# Reading film growth from crossing lines

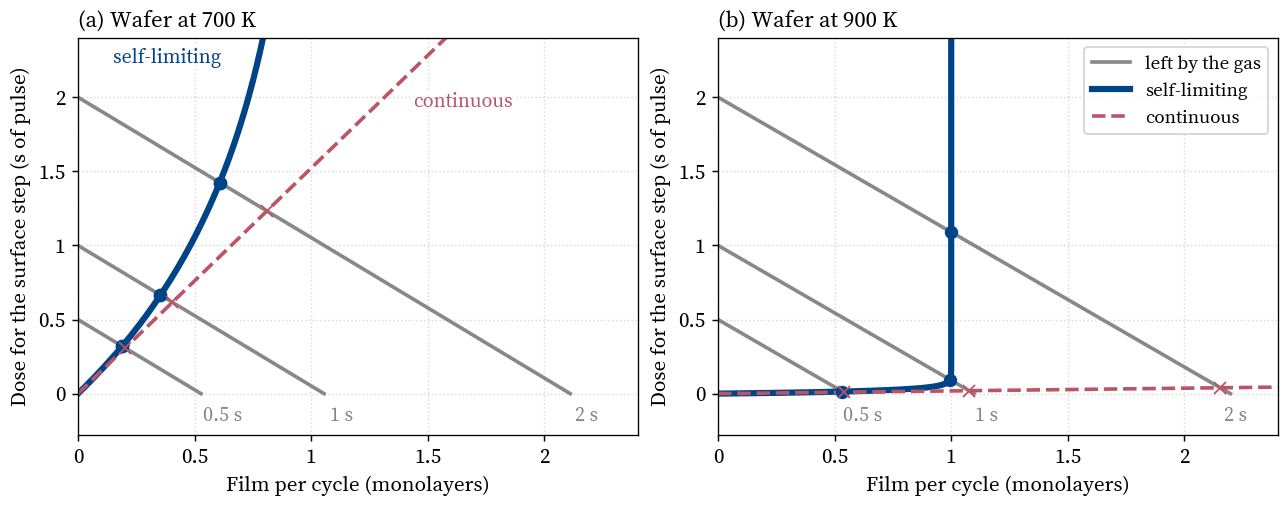

The figure models pulsed growth of GaAs from trimethylgallium in hydrogen, using rough, illustrative inputs. One surface captures precursor without end; its hypothetical twin stops at one monolayer. Both are fed through the same layer of gas.

**1. Read the axes as a circuit.** Film plays the part of charge, which is current added up over time. Dose plays the part of voltage added up over the same time. Gas and surface are in series, so the same film passes through both and their doses add:

$$p = g\,\Theta + s\,h(\Theta)$$

Here $p$ is the pulse length, $\Theta$ the film in monolayers, and $g$ and $s$ are the resistances of gas and surface, in seconds per monolayer. For continuous growth $h=\Theta$; for self-limiting growth $h=-\ln(1-\Theta)$.

**2. Find the film.** A grey line starts at the full pulse and falls by $g$ for each monolayer delivered. What remains is available to the surface. The coloured curves show what each surface needs. Where supply meets need, read straight down for the film.

**3. Split the dose.** The height of a crossing is the surface's part; the rest, up to the start of the grey line, is the gas's. Follow the 1 s line in (a) to its cross. The height is about 0.6 s, so the surface holds about 60% of the resistance. In (b), the same cross lies almost on the floor: capture has become so fast that the gas sets the growth.

**4. Look for a wall.** In (b), go from the 1 s dot to the 2 s dot. Nearly all the added second appears as height. The surface is full, and extra dose finds no sites.

**Use it on a new case**

Halve the thickness of the gas layer and keep everything else, including the 1 s pulse. Since $g$ is proportional to thickness, the grey line keeps its start but falls half as steeply. Its foot moves twice as far out, to the foot of the old 2 s line. Lay a ruler between those two points.

In (a), the ruler meets the dashed line near 0.5 monolayers, where the old crossing was near 0.4. Halving the gas resistance gains only about a quarter, because the larger resistance sits at the surface.

Now lay the ruler in (b) and read both crossings before going on.

The continuous film has nearly doubled, while the self-limiting film has hardly moved. With the original layer, a 1 s pulse gave the two surfaces similar films; with the thinner one, it separates them clearly.

The rule carries over to other supply lines that meet a need curve: **a small percentage cut in supply resistance pays in proportion to the supply line's share of the combined steepness at the crossing.** On the dashed line in (a), that share is about 40%; at the wall in (b), it is almost nil. For a large change, redraw the line, because the shares shift as well.